## Two derivative-based threshold voltages of a thin double-gate body

A threshold voltage can be read from a transfer curve at the maximum of $d^2I/dV_g^2$, or at the gate voltage where $g_m/I$ falls most steeply, with $g_m=dI/dV_g$. The problems below show that both readings give the same gate voltage in a thin double-gate transistor at vanishing drain bias, and they determine how a small drain bias separates them.

**Conventions and premises.** The transistor has an n-type channel. Two identical gates are tied together at voltage $V_g$, and each oxide has capacitance $C_{ox}$ per area. The body has thickness $t$, width $W$ and length $L$, and carries no dopant charge, hole charge or interface traps. The electrostatic potential $\psi$ has one value across the thickness; this is the meaning of "thin" here. Along the channel it varies so slowly that the charge at each point follows from the gate voltage there. The electron quasi-Fermi potential $V$ rises from source to drain. The electron charge per area has magnitude $Q$, the elementary charge is $e$, and $\phi_t=kT/e$. The mobility $\mu$ is constant, electrons obey Boltzmann statistics, and $I$ is positive when it enters the drain.

### Problem 1. The charge-control equation

The electron density is $n=n_0\,e^{(\psi-V)/\phi_t}$, where $n_0$ is the density at $\psi=V$. The flat-band voltage is $V_{fb}$. Show that a suitable normalised charge $q_n$ and a suitable constant $V_t$ give

$$\frac{V_g-V_t-V}{\phi_t}=2q_n+\ln q_n. \tag{1}$$

**Solution.** Gauss's law at the two oxides gives

$$Q=2C_{ox}(V_g-V_{fb}-\psi),$$

and integration of the uniform density over the thickness gives

$$Q=e\,n_0t\,e^{(\psi-V)/\phi_t}.$$

Solve each relation for $\psi$ and equate the results:

$$V_g-V_{fb}-V=\frac{Q}{2C_{ox}}+\phi_t\ln\frac{Q}{e\,n_0t}.$$

Now set $Q=4C_{ox}\phi_t\,q_n$. The first term on the right becomes $2\phi_tq_n$, and the logarithm splits into $\ln q_n$ and a constant. Equation (1) follows with

$$V_t=V_{fb}+\phi_t\ln\frac{4C_{ox}\phi_t}{e\,n_0t}. \tag{2}$$

The right side of (1) increases strictly from $-\infty$ to $\infty$ as $q_n$ runs from $0$ to $\infty$. Each gate voltage therefore belongs to one charge. With $v=(V_g-V_t-V)/\phi_t$, exponentiation of (1) gives $2q_n e^{2q_n}=2e^{v}$, so

$$q_n=\tfrac12\,W_0(2e^{v}),$$

where $W_0$ is the principal branch of the Lambert function.

### Problem 2. The current and its limit at small drain bias

Start from drift and diffusion, with the Einstein relation. Find the current for source and drain charges $q_s$ and $q_d$, then take the limit $V_{ds}\to0$.

**Solution.** Let $y$ run from source to drain. The conventional current density along $+y$ is

$$J=-e\mu n\frac{d\psi}{dy}+e\mu\phi_t\frac{dn}{dy}.$$

The Boltzmann relation gives $\phi_t\,dn/dy=n\,(d\psi/dy-dV/dy)$, hence $J=-e\mu n\,dV/dy$. The current that enters the drain flows along $-y$, so

$$I=\mu WQ\frac{dV}{dy}.$$

In steady state $I$ is the same at every $y$. Integration over the length yields

$$I=\frac{\mu W}{L}\int_{V_s}^{V_s+V_{ds}}Q\,dV.$$

At fixed $V_g$, equation (1) gives $dV=-\phi_t(2+1/q_n)\,dq_n$. Therefore

$$I=\frac{4\mu WC_{ox}\phi_t^2}{L}\left[(q_s^2+q_s)-(q_d^2+q_d)\right]. \tag{3}$$

As $V_{ds}\to0$, the integral over $V$ tends to $Q\,V_{ds}$. To first order in $V_{ds}$,

$$I=I_0\,q_n,\qquad I_0=\frac{4\mu WC_{ox}\phi_t}{L}V_{ds}. \tag{4}$$

The factor $I_0$ does not depend on $V_g$. In this limit the gate-voltage dependence of the current is that of $q_n$.

### Problem 3. The maximum of the second derivative

Find the charge at which $d^2I/dV_g^2$ is largest for the current (4).

**Solution.** Hold $V$ fixed and denote derivatives with respect to $v$ by primes. Differentiation of (1) gives

$$1=\left(2+\frac1{q_n}\right)q_n',\qquad q_n'=\frac{q_n}{1+2q_n}. \tag{5}$$

For any function of charge, $d/dv=q_n'\,d/dq_n$. Since the derivative of $q_n/(1+2q_n)$ with respect to $q_n$ is $1/(1+2q_n)^2$,

$$q_n''=\frac{q_n}{(1+2q_n)^3},\qquad \frac{d^2I}{dV_g^2}=\frac{I_0}{\phi_t^2}\,\frac{q_n}{(1+2q_n)^3}. \tag{6}$$

One more derivative gives

$$q_n'''=\frac{q_n(1-4q_n)}{(1+2q_n)^5}. \tag{7}$$

This is positive for $q_n<1/4$ and negative for $q_n>1/4$. Since $q_n$ increases with $V_g$, the second derivative of the current has a single maximum, at

$$q_n=\tfrac14,$$

where $q_n''=2/27$.

### Problem 4. The steepest fall of $g_m/I$

Show that $g_m/I$ is a linear function of $g_m$. Use this to locate its steepest fall and the corresponding gate voltage.

**Solution.** Equation (4) gives $g_m=I_0q_n'/\phi_t$ and $g_m/I=q_n'/(\phi_tq_n)$. The first form of (5) reads $q_n'/q_n=1-2q_n'$. Hence

$$\frac{g_m}{I}=\frac1{\phi_t}-\frac{2}{I_0}\,g_m. \tag{8}$$

A plot of $g_m/I$ against $g_m$ is thus a straight line with intercept $1/\phi_t$ and slope $-2/I_0$. Differentiation of (8) gives

$$\frac{d}{dV_g}\!\left(\frac{g_m}{I}\right)=-\frac{2}{I_0}\frac{d^2I}{dV_g^2}. \tag{9}$$

The slope of $g_m/I$ is a negative constant times the second derivative of the current. Its most negative value therefore occurs where $d^2I/dV_g^2$ is largest. The two extraction curves have the same shape at every gate voltage, and both select $q_n=1/4$. Insertion into (1) gives

$$V_g^*-V_t-V=\phi_t\left(\tfrac12-\ln4\right). \tag{10}$$

The common reading lies below $V_t+V$, because $\ln4>1/2$. The threshold parameter in (1) is recovered by the correction

$$V_t=V_g^*-V+\phi_t\left(\ln4-\tfrac12\right).$$

At this point (5) gives $q_n'=1/6$. The transconductance is one third of its limit $I_0/(2\phi_t)$ at large charge, while $g_m/I$ is two thirds of its limit $1/\phi_t$ at small charge. The steepest slope of $g_m/I$ is $-4/(27\phi_t^2)$.

### Problem 5. Separation of the readings by a small drain bias

Set the source potential to zero and let $d=V_{ds}/\phi_t$. Use the full current (3) to find both readings through second order in $d$.

**Solution.** Introduce the normalised voltage midway between the source and drain values,

$$u=\frac{V_g-V_t}{\phi_t}-\frac d2.$$

The charges are then $q_s=q_n(u+d/2)$ and $q_d=q_n(u-d/2)$. By (5), the derivative of $q_n^2+q_n$ with respect to $v$ is $(2q_n+1)q_n'=q_n$. Equation (3) therefore gives

$$g_m=\frac{4\mu WC_{ox}\phi_t}{L}(q_s-q_d),\qquad
\frac{g_m}{I}=\frac{1}{\phi_t(1+q_s+q_d)}. \tag{11}$$

The second relation follows because the bracket in (3) equals $(q_s-q_d)(1+q_s+q_d)$.

Both $(q_s-q_d)/d$ and $g_m/I$ are unchanged when $d$ is replaced by $-d$. The extraction points in $u$ consequently have no term linear in $d$. Write them as $u=u_0+\delta$, with $u_0=1/2-\ln4$. Repeated use of $d/dv=q_n'\,d/dq_n$ on (7) gives

$$q_n^{(4)}=\frac{q_n(1-16q_n+24q_n^2)}{(1+2q_n)^7},$$

$$q_n^{(5)}=\frac{q_n(1-44q_n+232q_n^2-192q_n^3)}{(1+2q_n)^9}.$$

At $q_n=1/4$ these equal $-\frac38(\frac23)^7$ and $\frac38(\frac23)^9$. The fourth derivative is nonzero, so each extremum moves smoothly with $d^2$.

*Maximum of the second derivative.* The derivative of $g_m$ is stationary when $q_n''(u+d/2)=q_n''(u-d/2)$. Expansion in $d$, followed by division by $d$, gives

$$q_n'''(u)+\frac{d^2}{24}q_n^{(5)}(u)+O(d^4)=0.$$

Since $q_n'''(u_0)=0$, the shift is

$$\delta_A=-\frac{d^2}{24}\frac{q_n^{(5)}}{q_n^{(4)}}+O(d^4)=\frac{d^2}{54}+O(d^4).$$

*Steepest fall of $g_m/I$.* From $q_s+q_d=2q_n+\frac{d^2}{4}q_n''+O(d^4)$, with $q_n$ taken at $u$,

$$\frac{1}{1+q_s+q_d}=\frac1{1+2q_n}-\frac{d^2}{4}\frac{q_n''}{(1+2q_n)^2}+O(d^4).$$

The second derivative of this expression must vanish. The first term equals $1-2q_n'$ and contributes $-2q_n'''$, which is $-2q_n^{(4)}\delta$ to first order in $\delta$. For the second term, (6) gives

$$X=\frac{d^2}{dv^2}\frac{q_n}{(1+2q_n)^5}
=\frac{q_n(1-28q_n+80q_n^2)}{(1+2q_n)^9},$$

where $d^2/dv^2$ denotes the second derivative. At $q_n=1/4$, $X=-\frac14(\frac23)^9$, so $X/q_n^{(4)}=8/27$ and

$$\delta_B=-\frac{d^2}{8}\frac{X}{q_n^{(4)}}+O(d^4)=-\frac{d^2}{27}+O(d^4).$$

Return to gate voltage through $V_g=V_t+\phi_t(u+d/2)$:

$$V_A=V_t+\phi_t\left(\tfrac12-\ln4\right)+\frac{V_{ds}}2+\frac{V_{ds}^2}{54\phi_t}+O(V_{ds}^4),$$

$$V_B=V_t+\phi_t\left(\tfrac12-\ln4\right)+\frac{V_{ds}}2-\frac{V_{ds}^2}{27\phi_t}+O(V_{ds}^4).$$

Both readings move by $V_{ds}/2$ in first order. They separate in second order:

$$V_A-V_B=\frac{V_{ds}^2}{18\phi_t}+O(V_{ds}^4). \tag{12}$$

### Problem 6. A double-gate body with a 3 nm oxide at 350 K

A model transistor at 350 K has an oxide of thickness 3 nm at each gate. Its assumed parameters are an oxide relative permittivity of 4, a body thickness of 5 nm, a reference density $n_0$ of 10¹¹ cm⁻³, a flat-band voltage of 0 V, a mobility of 200 cm² V⁻¹ s⁻¹ and a ratio $W/L$ of 10. The source is at zero potential. Find the common extraction point for $V_{ds}\to0$, then the two readings at a drain bias of 10 mV.

**Solution.** The thermal voltage $\phi_t$ is 30.2 mV. The capacitance of one oxide, $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$, is 0.0118 F m⁻². Equation (2) gives $V_t$ as 503.5 mV.

By (10), the extraction point differs from $V_t$ by -26.7 mV. The common reading $V_g^*$ is therefore 476.8 mV. The table evaluates the model around this point, with $V=0$.

| $q_n$ | $V_g-V_t$ (mV) | $\phi_t g_m/I$ | $q_n''$ |
|---|---:|---:|---:|
| 1/16 | -79.9 | 0.889 | 0.0439 |
| 1/8 | -55.2 | 0.800 | 0.0640 |
| 1/4 | -26.7 | 0.667 | 0.0741 |
| 1/2 | 9.3 | 0.500 | 0.0625 |
| 1 | 60.3 | 0.333 | 0.0370 |

At $q_n=1/4$ the charge per area is $Q=C_{ox}\phi_t$. The electron sheet density $C_{ox}\phi_t/e$ is 2.22 × 10¹¹ cm⁻². The current at this charge, to first order in drain bias, is

$$I^*=\mu\frac WL C_{ox}\phi_tV_{ds}.$$

Its value at the stated drain bias is 7.12 × 10⁻⁷ A.

For the finite bias, numerical solution of the two stationarity conditions obtained from (11), without expansion in $d$, gives

- maximum of $d^2I/dV_g^2$: $V_A$ is 481.82 mV;
- steepest fall of $g_m/I$: $V_B$ is 481.63 mV.

Their separation is 0.185 mV, while the leading term of (12) gives 0.184 mV. As $V_{ds}\to0$ both readings approach $V_g^*$, the gate voltage at which $q_n=1/4$.

$V_{ds}$ is varied in the plot, with the temperature held at 350 K and the transistor unchanged; the common part $V_g^*+V_{ds}/2$ is subtracted from both readings. The remainders separate in opposite directions, $V_A$ upward and $V_B$ downward. The second-order term continues to describe $V_A$ closely, while $V_B$ drops visibly below its own at the larger drain biases.

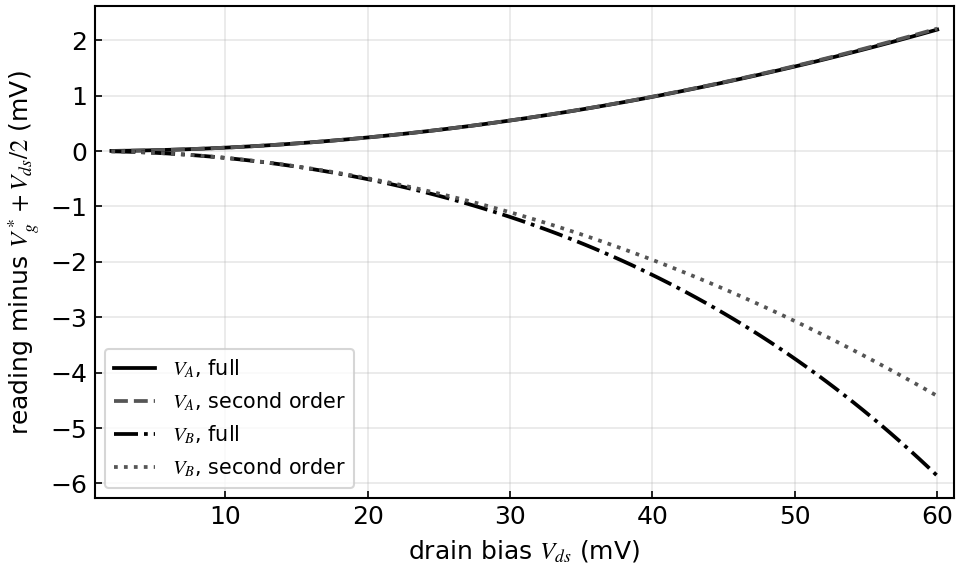

